LIFETIME OF A SACRIFICIAL BARRIER CONSUMED FROM BOTH FACES

QUESTION

A planar barrier film of metal M and initial thickness L separates material A₁ from material A₂. M reacts with A₁ at face 1 and with A₂ at face 2. Each reaction forms one product layer and is limited by diffusion through that layer. The barrier is exhausted when no unreacted M remains.

(a) Derive the rate at which one face consumes the barrier. [4 marks]
(b) Integrate the rate law and define the parabolic constant. [3 marks]
(c) Find the remaining thickness and the lifetime t*. [4 marks]
(d) Find the share of each face, and compare t* with the single-face lifetimes and with the estimate L²/(k₁ + k₂). [4 marks]
(e) Show that the two reactions together act like one parabolic reaction, and find its constant. [2 marks]
(f) Find how t* responds to the rate constants and to temperature. [4 marks]
(g) Evaluate t* for a model Ti film of thickness 100 nm between Al and Si at 700 K. [4 marks]

PREMISES AND CONVENTIONS

The index i = 1, 2 labels the faces. Time t starts when the reactions start.

P1. The geometry is planar and the lateral area is constant. All amounts are counted per unit area.

P2. The product at face i has the composition (Aᵢ)ₚM, with p = pᵢ atoms of Aᵢ for each atom of M. One such formula unit occupies the volume Ωᵢ. One atom of M in the unreacted barrier occupies the volume Ω_M.

P3. In product i the species Aᵢ is mobile and M is immobile. Aᵢ crosses the product and reacts where the product meets the barrier. Its flux Jᵢ is counted relative to the product lattice, positive towards the barrier.

P4. The diffusivity Dᵢ of Aᵢ is uniform in the product. The concentrations of mobile Aᵢ at the two boundaries of the product are fixed, and their difference, outer minus inner, is ΔCᵢ > 0. At each instant the flux is uniform across the layer.

P5. No product is present at t = 0. M leaves the barrier through these two reactions and in no other way.

P6. The reactions are independent: while some barrier remains, Dᵢ and ΔCᵢ at one face do not depend on the progress of the other reaction. Parts (b) to (e) take the temperature as constant in time.

The symbol xᵢ denotes the thickness of original barrier consumed at face i. The symbol yᵢ denotes the thickness of product formed there. The constants k₁ and k₂ below refer to xᵢ, not to yᵢ. The Boltzmann constant is written k_B.

(a) RATE LAW AT ONE FACE

Step 1: diffusion. Let z run through the product from its outer boundary, z = 0, to the barrier, z = yᵢ. Fick's first law reads

Jᵢ = −Dᵢ dC/dz.

By P4, Jᵢ and Dᵢ do not depend on z. Integration from 0 to yᵢ gives Jᵢyᵢ = DᵢΔCᵢ, hence

Jᵢ = DᵢΔCᵢ/yᵢ.    (1)

Step 2: product thickness. Consuming a barrier thickness dxᵢ removes dxᵢ/Ω_M atoms of M per unit area. Each atom enters one formula unit of volume Ωᵢ, so the product thickens by

dyᵢ = (Ωᵢ/Ω_M) dxᵢ.

Both thicknesses start from zero by P5. Therefore

yᵢ = βᵢxᵢ, with βᵢ = Ωᵢ/Ω_M.    (2)

Step 3: supply of the reactant. The same dxᵢ/Ω_M atoms of M bind pᵢdxᵢ/Ω_M atoms of Aᵢ. These atoms arrive through the product, so

Jᵢ = (pᵢ/Ω_M) dxᵢ/dt.    (3)

Step 4: combination. Equating (1) and (3) and inserting (2) gives

dxᵢ/dt = (Ω_M/pᵢ) · DᵢΔCᵢ/(βᵢxᵢ) = DᵢΔCᵢΩ_M²/(pᵢΩᵢxᵢ).

With the definition

kᵢ = 2DᵢΔCᵢΩ_M²/(pᵢΩᵢ),    (4)

the rate law is

dxᵢ/dt = kᵢ/(2xᵢ).    (5)

The units of (4) are (m²/s)(1/m³)(m⁶)/(m³) = m²/s, as (5) requires. The rate falls as xᵢ grows because the reactant has to cross a thicker product.

(b) PARABOLIC CONSUMPTION

Multiplying (5) by 2xᵢ gives

2xᵢ dxᵢ/dt = d(xᵢ²)/dt = kᵢ.

By P4 and P6, kᵢ is constant. Integration from xᵢ(0) = 0 yields xᵢ² = kᵢt. A consumed thickness is not negative, so the positive root applies:

xᵢ(t) = √(kᵢt).    (6)

A constant Kᵢ defined through the product thickness, yᵢ² = Kᵢt, has to be converted before it is used in (6). Equation (2) gives yᵢ² = βᵢ²xᵢ² = βᵢ²kᵢt, so

kᵢ = Kᵢ/βᵢ².    (7)

(c) REMAINING THICKNESS AND LIFETIME

Step 1: balance of M. The original film holds L/Ω_M atoms of M per unit area. At time t, x₁/Ω_M of them have reacted at face 1 and x₂/Ω_M at face 2. The rest form the remaining barrier of thickness ℓ. Conservation of M gives

L/Ω_M = (ℓ + x₁ + x₂)/Ω_M,

and therefore

ℓ = L − x₁ − x₂.    (8)

The volumes Ω₁ and Ω₂ do not enter (8), because xᵢ counts consumed barrier and not product.

Step 2: time dependence. Equation (6) holds at both faces while ℓ > 0, by P6. Inserting it in (8) gives

ℓ(t) = L − (√k₁ + √k₂)√t.    (9)

Step 3: exhaustion. The right side of (9) starts at L > 0, decreases strictly with t and falls without bound. It therefore passes through zero exactly once. Setting ℓ(t*) = 0 gives

(√k₁ + √k₂)√t* = L.

Both sides are positive, so squaring adds no further root:

t* = L²/(√k₁ + √k₂)².    (10)

This is the lifetime. Equation (9) can now be written as

ℓ(t)/L = 1 − √(t/t*), for 0 ≤ t ≤ t*.    (11)

Half of the barrier is gone when √(t/t*) = 1/2, that is, at t = t*/4. The second half lasts three times as long as the first.

For a required lifetime t_r, (10) gives the initial thickness

L = (√k₁ + √k₂)√t_r.

Doubling the thickness at fixed k₁ and k₂ multiplies the lifetime by four.

(d) SHARES AND COMPARISONS

Shares. Let fᵢ = xᵢ(t*)/L be the fraction of the film consumed at face i by the time of exhaustion. From (6) and (10),

f₁ = √k₁/(√k₁ + √k₂),  f₂ = √k₂/(√k₁ + √k₂),  f₁ + f₂ = 1.    (12)

The two consumed thicknesses stand in the ratio x₂/x₁ = √(k₂/k₁). By (6), this ratio holds at every time 0 < t ≤ t*.

Single-face lifetimes. If face i alone reacted, the film would be exhausted when √(kᵢτᵢ) = L, so

τᵢ = L²/kᵢ.

Then √kᵢ/L = 1/√τᵢ. Dividing (√k₁ + √k₂)√t* = L by L√t* gives

1/√t* = 1/√τ₁ + 1/√τ₂.    (13)

Inverse square roots of the lifetimes add. Taking k₁ out of the bracket in (10) gives a form suited to calculation:

t* = τ₁/[1 + √(k₂/k₁)]².    (14)

Label the faces so that k₁ ≥ k₂ > 0. The bracket in (14) is then larger than 1 and at most 2, so

τ₁/4 ≤ t* < τ₁.    (15)

The lower bound is reached for k₁ = k₂. A second face as fast as the first cuts the lifetime to one quarter.

Estimate with added constants. Adding k₁ and k₂ would give t₊ = L²/(k₁ + k₂). Equation (6) shows what this estimate omits. The sum of squares is x₁² + x₂² = (k₁ + k₂)t, whereas the square of the total consumed thickness is

(x₁ + x₂)² = x₁² + x₂² + 2x₁x₂ = [k₁ + k₂ + 2√(k₁k₂)]t.

Exhaustion requires x₁ + x₂ = L, so the cross term belongs in the condition. The ratio of the estimate to the lifetime is

t₊/t* = (√k₁ + √k₂)²/(k₁ + k₂) = 1 + 2√(k₁k₂)/(k₁ + k₂).    (16)

From (√k₁ − √k₂)² ≥ 0 it follows that 2√(k₁k₂) ≤ k₁ + k₂. The estimate t₊ therefore exceeds t* by a factor of at most 2, and this factor is reached for k₁ = k₂.

(e) EQUIVALENT SINGLE REACTION

Let x = x₁ + x₂ = L − ℓ be the total consumed thickness. From (9), x = (√k₁ + √k₂)√t. Squaring gives

x² = k_eff t, with k_eff = (√k₁ + √k₂)² = k₁ + k₂ + 2√(k₁k₂).    (17)

Differentiation of (17) gives 2x dx/dt = k_eff. Since dx/dt = −dℓ/dt,

dℓ/dt = −k_eff/[2(L − ℓ)].    (18)

This has the form of (5). The total consumption therefore follows the law of one parabolic reaction with constant k_eff. Integrating (18) from ℓ = L to ℓ = 0 gives

t* = (2/k_eff) ∫₀ᴸ x dx = L²/k_eff,

in agreement with (10).

(f) RESPONSE TO RATE CONSTANTS AND TEMPERATURE

Rate constants. The logarithm of (10) is

ln t* = 2 ln L − 2 ln(√k₁ + √k₂),

where each quantity is measured in a fixed unit. Since d√k₁/d ln k₁ = √k₁/2,

∂ln t*/∂ln k₁ = −2 · (√k₁/2)/(√k₁ + √k₂) = −f₁,    (19)

and likewise ∂ln t*/∂ln k₂ = −f₂. A small relative error in kᵢ enters the lifetime with the weight fᵢ, the fraction of the film which that face consumes.

Temperature. As a further premise, let each constant follow an Arrhenius law with fixed prefactor and activation energy:

kᵢ = kᵢ⁰ exp(−Qᵢ/(k_BT)).    (20)

Put θ = 1/(k_BT). Then d ln kᵢ/dθ = −Qᵢ. The chain rule with (19) gives the apparent activation energy of the lifetime,

E = d ln t*/dθ = f₁Q₁ + f₂Q₂.    (21)

E is a weighted mean, so it lies between Q₁ and Q₂.

The weights depend on temperature. From (12) and (20),

df₁/dθ = f₁f₂(Q₂ − Q₁)/2,

and df₂/dθ = −df₁/dθ. Hence

dE/dθ = (Q₁ − Q₂) df₁/dθ = −f₁f₂(Q₁ − Q₂)²/2.    (22)

For Q₁ ≠ Q₂ this is negative, so E rises with temperature, and a plot of ln t* against 1/T is curved. For Q₁ = Q₂ the plot is a straight line.

(g) NUMERICAL ILLUSTRATION: Ti BETWEEN Al AND Si AT 700 K

The film is a model barrier that obeys P1 to P6 and (20). Face 1 is the Al side and face 2 the Si side. The given thickness is L = 100 nm. The following rate parameters are assumed and refer to consumed barrier thickness:

Al side: k₁⁰ = 0.2 cm²/s, Q₁ = 1.8 eV
Si side: k₂⁰ = 0.5 cm²/s, Q₂ = 2.0 eV

The results are those of this model, not measured properties of Ti.

Step 1: rate constants. At 700 K, k_BT = 0.06032 eV. Equation (20) gives

k₁ = 2.20 nm²/s,
k₂ = 0.199 nm²/s.

Step 2: single-face lifetimes. From τᵢ = L²/kᵢ,

τ₁ = 75.9 min,
τ₂ = 836 min.

Step 3: lifetime with both faces active. The ratio √(k₂/k₁) is 0.301. Equation (14) gives

t* = τ₁/(1 + 0.301)² = 44.8 min.

This lies between τ₁/4 and τ₁, as (15) requires.

Step 4: consumed thicknesses. Equation (6) at t = t* gives

x₁ = 76.8 nm on the Al side,
x₂ = 23.2 nm on the Si side.

Their sum is L. The ratio k₂/k₁ is 0.0908, while the Si side consumes the fraction 0.232 of the film.

Step 5: comparison with added constants. The estimate L²/(k₁ + k₂) is 69.6 min, which exceeds t* by the factor 1.55, in accordance with (16).

Step 5 is illustrated by the remaining thickness ℓ(t) at T = 700 K for L = 100 nm, plotted with both faces active, with the added constant k₁ + k₂, and with the Al side alone. The curve for added constants reaches zero at 69.6 min, much closer to the end of the Al side alone at 75.9 min than to the lifetime t* = 44.8 min.

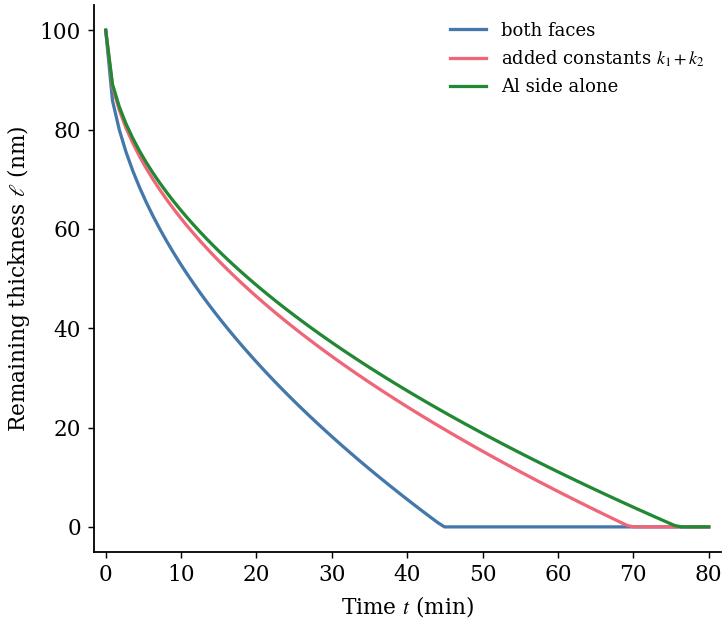

Step 6: dependence on the assumed parameters. Equation (21) gives an apparent activation energy E = 1.85 eV at this temperature. If k₁ were twice the value of Step 1 and k₂ unchanged, (10) would give a lifetime of 25.8 min.

Answer: t* = L²/(√k₁ + √k₂)², which is 44.8 min for the model film at 700 K.